## Why does the WKB tunnelling splitting differ from the instanton one, and what happens for excited doublets?

I am modelling the umbrella inversion of H₃O⁺ as motion in a symmetric double well. WKB with the linear connection formulas gives me the splitting $(\hbar\omega/\pi)e^{-\theta}$, where $\theta$ is the barrier integral. For a quartic well with a high barrier, the one-instanton formula gives a ground-state splitting that is larger by $\sqrt{\pi/e}$. Where does this factor come from, and what replaces it for excited doublets? Can I multiply the ground splitting by $(12S_0/\hbar)^n/n!$, with $S_0$ the instanton action, to get the higher umbrella doublets? I would like to see this in a model that can be solved without semiclassics.

## Answer

The factor comes from the normalisation of the wave function's tail under the barrier. Herring's formula expresses the splitting through that tail, and matching the tail to an oscillator eigenfunction gives, for doublet $n=0,1,2,\dots$,

$$\Delta_n\simeq g_n\frac{\hbar\omega}{\pi}e^{-\theta_n},\qquad g_n=\frac{\sqrt{2\pi}}{n!}\left(n+\tfrac12\right)^{n+1/2}e^{-(n+1/2)}.\tag{1}$$

Your factor is $g_0=\sqrt{\pi/e}$. Below I solve a well made of two parabolas in closed form, derive (1) for a general well, and compare the two.

### Conventions

Let $x$ be the signed height of the oxygen atom above the plane of the hydrogen atoms, and take it as the single coordinate, with a constant mass $m$. The potential $V(x)$ is even, has one maximum at $x=0$, and has two smooth minima with $V(\pm a)=0$ and $V''(\pm a)=m\omega^2$. Define

$$\ell=\sqrt{\hbar/m\omega},\qquad b=a/\ell,\qquad N=n+\tfrac12 .$$

The splitting is $\Delta_n=E_--E_+$, the odd level minus the even level of the doublet. The barrier integral and the instanton action are

$$\theta_n=\int_{-x_n}^{x_n}\kappa\,dx,\qquad \kappa=\frac{\sqrt{2m(V-N\hbar\omega)}}{\hbar},\qquad S_0=\int_{-a}^{a}\sqrt{2mV}\,dx,$$

where $\pm x_n$ are the inner turning points. They exist if $N\hbar\omega<V(0)$. The sign $\simeq$ means leading order as $b\to\infty$, at fixed $n$ and fixed shape of $V/m\omega^2a^2$ as a function of $x/a$.

### Herring's formula

Take the even and odd eigenfunctions $\psi_\pm$ real and normalised on the whole line, with signs such that they add in the right well. Multiply the Schrödinger equation for $\psi_-$ by $\psi_+$, subtract the same expression with the labels exchanged, and integrate over $x>0$. Since $\psi_-(0)=0$ and $\psi_+'(0)=0$, one boundary term remains:

$$\Delta_n\int_0^\infty\psi_+\psi_-\,dx=\frac{\hbar^2}{2m}\,\psi_+(0)\,\psi_-'(0).\tag{2}$$

The combination $\psi=(\psi_++\psi_-)/\sqrt2$ is localised on the right. It obeys $\psi_+(0)\psi_-'(0)=2\psi(0)\psi'(0)$ and $\psi_+\psi_-=\tfrac12[\psi(x)^2-\psi(-x)^2]$. If $P$ is the weight of $\psi^2$ at $x<0$, the integral in (2) equals $\tfrac12(1-2P)$.

Now take as a premise that, for $b\to\infty$, $P$ vanishes and $\psi$ becomes level $n$ of the right well alone, with a tail that decays into the barrier. Then (2) turns into Herring's formula,

$$\Delta_n\simeq\frac{2\hbar^2}{m}\,|\psi(0)\,\psi'(0)|.\tag{3}$$

### The solvable model: two parabolas

Choose

$$V=\tfrac12m\omega^2(|x|-a)^2,\qquad V(0)=\tfrac12b^2\hbar\omega,\qquad S_0=\hbar b^2 .$$

In units of $\hbar\omega$ the spectrum depends on the single parameter $b$. For $x>0$ put $y=(x-a)/\ell$ and $E=\hbar\omega(\nu+\tfrac12)$. The Schrödinger equation becomes $u''=(y^2-2\nu-1)u$. Its solution that decays as $y\to+\infty$ is $u=e^{-y^2/2}H_\nu(y)$, with the Hermite function

$$H_\nu(y)=\frac{2^\nu}{\sqrt\pi}\Big[\Gamma\big(\tfrac{1+\nu}{2}\big)\cos\tfrac{\pi\nu}{2}\,M\big(-\tfrac\nu2,\tfrac12,y^2\big)+2y\,\Gamma\big(1+\tfrac\nu2\big)\sin\tfrac{\pi\nu}{2}\,M\big(\tfrac{1-\nu}{2},\tfrac32,y^2\big)\Big].\tag{4}$$

Here $M$ is Kummer's confluent hypergeometric function. For $\nu=n$, (4) is the Hermite polynomial.

The barrier top lies at $y=-b$, where odd states have $u=0$ and even states have $u'=0$. With the recurrence $H_\nu'=2yH_\nu-H_{\nu+1}$ these conditions read

$$\text{odd: }H_\nu(-b)=0,\qquad\text{even: }bH_\nu(-b)+H_{\nu+1}(-b)=0.\tag{5}$$

They hold for any $b$, and the two roots $\nu_\pm$ of doublet $n$ give $\Delta_n=\hbar\omega(\nu_--\nu_+)$.

To solve (5) for large $b$, put $\nu=n+\epsilon$ and expand to first order in $\epsilon$. Using $M(\alpha,\beta,b^2)\simeq\Gamma(\beta)\,e^{b^2}b^{2(\alpha-\beta)}/\Gamma(\alpha)$ in the term linear in $\epsilon$ gives

$$(-1)^n u(-b)\simeq(2b)^ne^{-b^2/2}-\epsilon\,\sqrt\pi\,n!\,b^{-n-1}e^{b^2/2}.$$

The odd root is the value of $\epsilon$ at which the two terms cancel. Their logarithmic derivatives with respect to $b$ are $-b$ and $+b$ to leading order, so the even root has the same size and the opposite sign. Hence

$$\Delta_n\simeq\hbar\omega\,\frac{2^{n+1}b^{2n+1}}{\sqrt\pi\,n!}\,e^{-b^2}.\tag{6}$$

This came from the eigenvalue conditions, so it provides an independent check of Herring's formula. The state of the right well alone is the oscillator eigenfunction, with $\psi^2=H_n(y)^2e^{-y^2}/(\ell\,2^nn!\sqrt\pi)$. Inserting it in (3) gives

$$\Delta_n^{\rm H}=\hbar\omega\,\frac{2e^{-b^2}}{2^nn!\sqrt\pi}\,H_n(b)\,\big[H_{n+1}(b)-bH_n(b)\big].\tag{7}$$

Since $H_n(b)\simeq(2b)^n$, (7) reduces to (6) for every $n$.

### The WKB link in a general well

Under the barrier write the tail as

$$\psi\simeq\frac{C}{\sqrt\kappa}\exp\Big(-\int_x^{x_n}\kappa\,dx'\Big).$$

At the centre the integral is $\theta_n/2$, and $\psi'(0)\simeq\kappa(0)\psi(0)$. Formula (3) then gives $\Delta_n\simeq2\hbar\omega\,\ell^2C^2e^{-\theta_n}$, and the remaining step is to find $C$.

Let $t=(a-x)/\ell$ and consider the window $1\ll t\ll b^{1/3}$. It lies inside the barrier, and a cubic term of $V$ changes the exponent there by an amount of order $t^3/b$, so the well may be taken as parabolic. Then $\ell\kappa=\sqrt{t^2-2N}$, and the integral in the exponent is

$$I(t)=\frac t2\sqrt{t^2-2N}-N\,\mathrm{arcosh}\frac{t}{\sqrt{2N}}=\frac{t^2}{2}-\frac N2-\frac N2\ln\frac{2t^2}{N}+O(t^{-2}).\tag{8}$$

For large $t$ the squares of the WKB tail and of the oscillator eigenfunction become

$$\psi_{\rm WKB}^2\simeq C^2\ell\Big(\frac{2e}{N}\Big)^{N}t^{2n}e^{-t^2},\qquad\psi_{\rm osc}^2\simeq\frac{2^n}{\ell\,n!\sqrt\pi}\,t^{2n}e^{-t^2}.$$

Both depend on $t$ in the same way, and equating them fixes

$$\ell^2C^2=\frac{N^Ne^{-N}}{\sqrt{2\pi}\,n!}=\frac{g_n}{2\pi}.$$

This establishes (1). For two parabolas, (8) applies all the way to the barrier top, so $\theta_n=2I(b)$ in closed form.

The linear connection formula instead continues the tail into the well as $2Cq^{-1/2}\cos(\int_{x_n}^x q\,dx'-\pi/4)$, with $q$ the local wave number. Normalising this between the turning points, with $\cos^2$ replaced by $\tfrac12$, gives $2C^2\int dx/q=2\pi\ell^2C^2=1$. That is your formula, with 1 in place of $g_n$. By Stirling's formula $g_n\to1$ for large $n$. But $g_n$ does not contain $b$, so raising the barrier at fixed $n$ does not remove it.

### The instanton form

The instanton is the path in imaginary time $\tau$ with $\tfrac12m\dot x^2=V$ and $x(0)=0$, running from $-a$ to $a$. At late times $a-x\simeq Ae^{-\omega\tau}$, which defines a length $A$.

Split the half integral $\theta_n/2$ at a point $t$ in the window. Between the barrier top and this point, expand $\hbar\kappa\simeq\sqrt{2mV}-N\hbar\omega/\dot x$. The first term contributes $S_0/2\hbar-t^2/2$. The second contributes $-N\omega\tau=-N\ln(A/\ell t)$. Adding (8) for the remaining stretch cancels $t$ and leaves

$$\theta_n=\frac{S_0}{\hbar}-N-N\ln\frac QN+o(1),\qquad Q=\frac{2A^2}{\ell^2}.\tag{9}$$

In (1), the factor $N^Ne^{-N}$ of $g_n$ cancels against its reciprocal from $e^{-\theta_n}$:

$$\Delta_n\simeq\hbar\omega\sqrt{\frac2\pi}\;\frac{Q^{n+1/2}}{n!}\,e^{-S_0/\hbar},\qquad\frac{\Delta_n}{\Delta_0}\simeq\frac{Q^n}{n!}.\tag{10}$$

- **Two parabolas.** For $\tau>0$ the path is $x=a(1-e^{-\omega\tau})$, so $A=a$ and $Q=2b^2=2S_0/\hbar$. Then (10) is identical to (6), prefactor included.
- **Quartic well.** For $V=m\omega^2(x^2-a^2)^2/8a^2$ the path is $x=a\tanh(\omega\tau/2)$, so $A=2a$ and $S_0=\tfrac23\hbar b^2$. Then $Q=8b^2=12S_0/\hbar$, which gives the ratio you quote. The coefficient 12 therefore depends on the shape of the well.

For $n=0$, compare (10) with the one-instanton formula

$$\Delta_0^{\rm inst}=2\hbar\sqrt{\frac{S_0}{2\pi\hbar D}}\;e^{-S_0/\hbar},\qquad D=\frac{\det'\big[-\partial_\tau^2+V''(x(\tau))/m\big]}{\det\big[-\partial_\tau^2+\omega^2\big]},\tag{11}$$

where the prime omits the zero mode. Add $\lambda$ to both operators and put $k^2=\omega^2+\lambda$. By the Gelfand–Yaglom theorem, the ratio of the full determinants is the factor that multiplies $e^{k\tau}$ at $\tau\to+\infty$ in the solution that starts as $e^{k\tau}$ at $\tau\to-\infty$. Dividing this factor by $\lambda$ and letting $\lambda\to0$ gives $D$.

For two parabolas the cusp makes $V''/m=\omega^2-2\omega\,\delta(\tau)$. The factor is $1-\omega/k$, so $D=1/2\omega^2$.

For the quartic well $V''/m=\omega^2(1-\tfrac32\,\mathrm{sech}^2s)$ with $s=\omega\tau/2$. With $K=2k/\omega$, the solution is proportional to $e^{Ks}(3\tanh^2s-3K\tanh s+K^2-1)$. The factor is $(K-1)(K-2)/[(K+1)(K+2)]$, so $D=1/12\omega^2$.

In both wells $1/D=Q\hbar\omega^2/S_0$, and (11) coincides with (10) at $n=0$. Including $g_0$ thus restores the instanton result.

### Numbers for an umbrella model

Let the hydrogen atoms move as a rigid triangle against the oxygen atom. With $m_{\rm H}$ = 1.008 amu and $m_{\rm O}$ = 15.995 amu, the mass is $m=3m_{\rm H}m_{\rm O}/(3m_{\rm H}+m_{\rm O})$ = 2.54 amu. Energies are quoted as wavenumbers, $E/hc$. I assume $a$ = 0.3 Å and a well quantum $\hbar\omega$ of 900 cm⁻¹, so the splittings below belong to the model and are not data on the ion.

These values give $b$ = 2.47. The two parabolas meet at a height of 2749 cm⁻¹, and $N\hbar\omega<V(0)$ holds for $n=0,1,2$. The splittings in cm⁻¹ are:

| $n$ | $g_n$ | Roots of (5) | Herring (7) | WKB (1) | Limit (6) |
|---|---|---|---|---|---|
| 0 | 1.075 | 5.64 | 5.57 | 5.46 | 5.57 |
| 1 | 1.028 | 58.2 | 57.0 | 55.0 | 68.1 |
| 2 | 1.017 | 222 | 226 | 210 | 416 |

For $n=2$, formula (1) with the full barrier integral lies closer to the roots than (6) does. The step from (1) to (6) uses the expansion (9), whose leading omitted term for two parabolas, where $\theta_n=2I(b)$, is $N^2/2b^2$. This term stands in the exponent, so the step requires $N^2\ll b^2$, whereas here $N^2/b^2$ = 1.0.

For a higher barrier, $b$ = 4, formula (1) divided by the splitting from (5) is 0.991, 0.989 and 0.986 for $n=0,1,2$. Without $g_0$, the first of these would be 0.922.

Can a higher barrier make up for leaving out $g_0$? The plot shows the WKB ground-state splitting of the two parabolas, with and without $g_0$, divided by the exact splitting from (5), as a function of $b$, the only parameter of these ratios. With $g_0$ the ratio rises towards 1, while without it the ratio levels off towards $1/g_0=\sqrt{e/\pi}$ = 0.930, so the linear connection formula stays too low however high the barrier is.

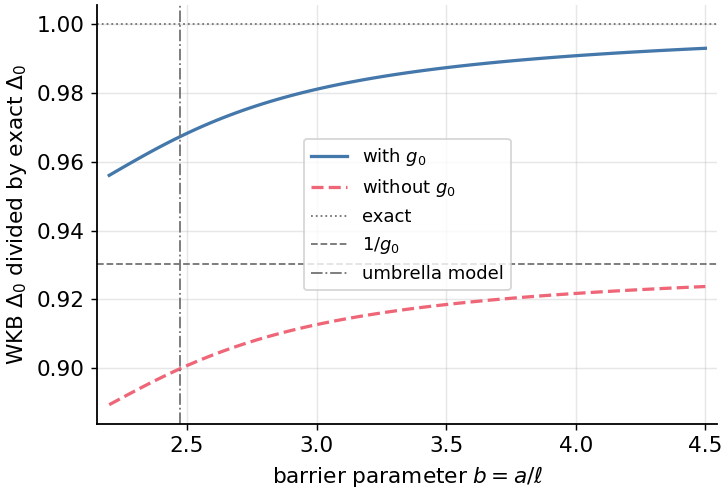

### The quartic ratio for the same umbrella

With the same $m$, $a$ and $\omega$, the quartic barrier is $V(0)=b^2\hbar\omega/8$, or 687 cm⁻¹. This is below $\tfrac32\hbar\omega$, so $\theta_1$ has no turning points and a premise of (1) fails for the first excited doublet.

Diagonalising the quartic Hamiltonian on a grid of sinc functions with spacing 0.3 $\ell$ gives $\Delta_0$ = 58.9 cm⁻¹ and $\Delta_1$ = 393 cm⁻¹. The first row below is this model, and the other two have larger actions.

| $S_0/\hbar$ | $\Delta_0/\Delta_0^{\rm inst}$ | $\Delta_1/\Delta_0$ | $Q=12S_0/\hbar$ | $\Delta_1/(Q\Delta_0)$ |
|---|---|---|---|---|
| 4.07 | 0.689 | 6.68 | 48.9 | 0.137 |
| 10 | 0.894 | 67.4 | 120 | 0.561 |
| 20 | 0.949 | 192 | 240 | 0.800 |

The second and last columns rise towards 1, the limit that (10) requires. The rule $(12S_0/\hbar)^n/n!$ is the large-action limit of the quartic well at fixed $n$. For the umbrella parameters assumed here, it overestimates $\Delta_1/\Delta_0$ by a factor of 7.3.